\section*{Which changes move the Y-function line of a nanowire transistor?}

\textbf{Question.} I model an n-channel silicon nanowire transistor with a gate all around, in inversion and below saturation. The wire radius is $r=5$ nm, the oxide thickness $t=2$ nm and the gate length $L=100$ nm. The drain bias is $V_d=20$ mV. My assumed parameters are oxide permittivity $\varepsilon_{ox}=3.9$, low-field mobility $\mu_0=200$ cm$^2$/(V s), attenuation $\theta_0=0.3$ V$^{-1}$ and total series resistance $R_{sd}=4000$ $\Omega$, split equally between source and drain.

I plot $Y=I_d/\sqrt{g_m}$ against $V_g$, with $g_m=\partial I_d/\partial V_g$ at fixed $V_d$. How does the line respond if I change one thing at a time: the series resistance, the mobility, the threshold, or the gate dependence of the resistance?

\textbf{Answer.} Write the total resistance as a function of
\begin{equation}
x=V_g-V_T-\tfrac12V_d>0 .
\end{equation}
The equal split lowers the internal gate-source voltage by $I_dR_{sd}/2$ and the internal drain-source voltage by $I_dR_{sd}$, so $x$ keeps its value. With mobility $\mu_0/(1+\theta_0x)$ and a channel charge linear in the local gate-channel voltage,
\begin{equation}
I_d=\frac{\beta x\,(V_d-I_dR_{sd})}{1+\theta_0x},\qquad
\beta=\frac{\mu_0C'}{L},\qquad
C'=\frac{2\pi\varepsilon_{ox}\varepsilon_0}{\ln(1+t/r)} .
\end{equation}
Solving for $V_d/I_d$ gives
\begin{equation}
R_{tot}=\frac{V_d}{I_d}=\frac{A}{x}+B,\qquad A=\frac1\beta,\qquad B=\frac{\theta_0}{\beta}+R_{sd}.
\end{equation}
Since $\partial R_{tot}/\partial V_g=-V_dg_m/I_d^2=-A/x^2$,
\begin{equation}
Y=\sqrt{\frac{V_d}{A}}\;x .
\end{equation}
The constant $B$ has dropped out. The line meets zero at $V_g=V_T+V_d/2$, and its slope $s$ yields the mobility $\mu_Y=Ls^2/(C'V_d)=L/(C'A)$, which equals $\mu_0$ here.

\textbf{Reasoning first}
\begin{itemize}
\item \emph{$R_{sd}$ doubles.} Only $B$ grows. The current falls; $Y$ stays put.
\item \emph{$\mu_0$ drops to an assumed 150 cm$^2$/(V s), with $\theta_0$ fixed.} $A$ grows as $1/\mu_0$, so $Y$ falls as $\sqrt{\mu_0}$. The current falls by a smaller fraction than $\mu_0$, because $R_{sd}$ does not change.
\item \emph{$V_T$ rises by $\delta=30$ mV.} The line moves right by $\delta$ with the same slope.
\item \emph{$R_{sd}$ gains a term $\kappa/x$, also split equally, with assumed $\kappa=600$ V\,$\Omega$.} This term joins $A$, which becomes $1/\beta+\kappa$. The slope falls, the intercept stays, and the extracted mobility is too low:
\begin{equation}
\mu_Y=\frac{\mu_0}{1+\beta\kappa}.
\end{equation}
\end{itemize}

\textbf{Then the numbers}

The model has $\beta=0.129$ mA/V$^2$. Take the gate voltage at which $x=0.6$ V before the change, and hold it there. Then $R_{tot}=1.92 \times 10^{4}$ $\Omega$ initially, and the ratios of new to old values are:

\begin{center}
\begin{tabular}{lcccc}
Change & $I_d$ & $Y$ & $\mu_Y$ & Intercept shift\\ \hline
$R_{sd}$ doubled & 0.828 & 1 & 1 & 0\\
$\mu_0$ lowered & 0.791 & 0.866 & 0.750 & 0\\
$V_T$ raised & 0.966 & 0.950 & 1 & 30 mV\\
$\kappa/x$ added & 0.951 & 0.963 & 0.928 & 0
\end{tabular}
\end{center}

In the first row $g_m$ falls to 0.686 of its old value, the square of the current ratio, and this is why $I_d/\sqrt{g_m}$ does not move. In the last row the added resistance is 1000 $\Omega$ at this gate voltage, and the mobility read from the slope is 7.18\% below $\mu_0$. The cancellation therefore removes a series resistance that is constant in $V_g$, but not a part that varies as $1/x$.

Only the line for the raised threshold leaves the common intercept; a lower $\mu_0$ or an added $\kappa/x$ tilts the line about that point, and doubling $R_{sd}$ leaves it in place. The plot shows $Y$, divided by the initial $\sqrt{\beta V_d}$, against the gate voltage measured from the initial intercept, for the same four changes at $V_d=20$ mV. The line for the raised threshold is extended below $Y=0$ only to make its shift visible.

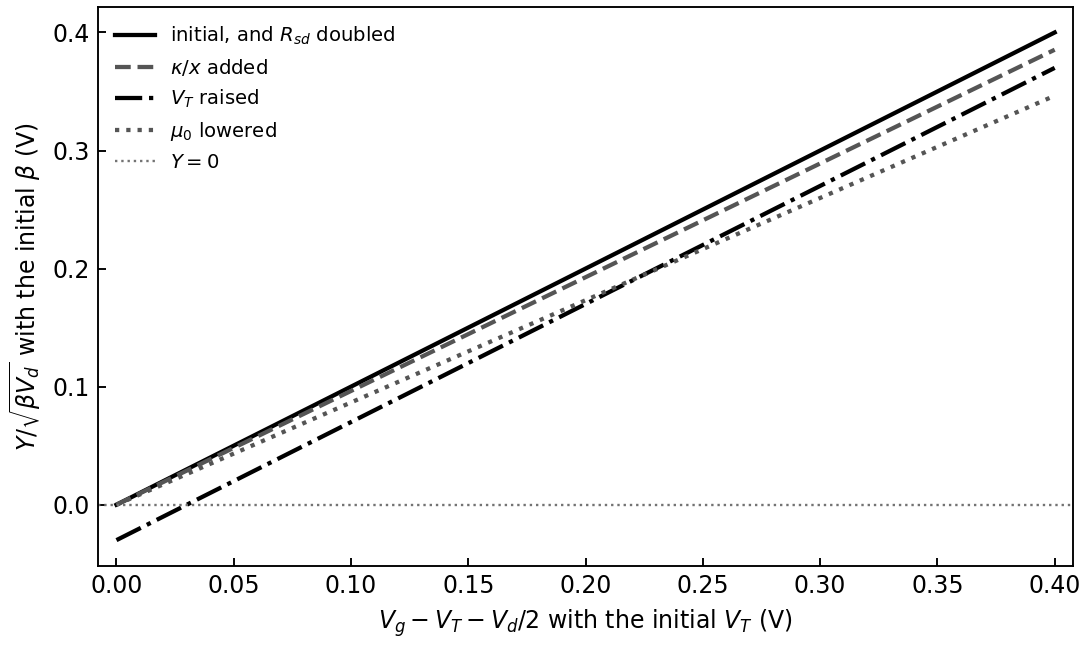

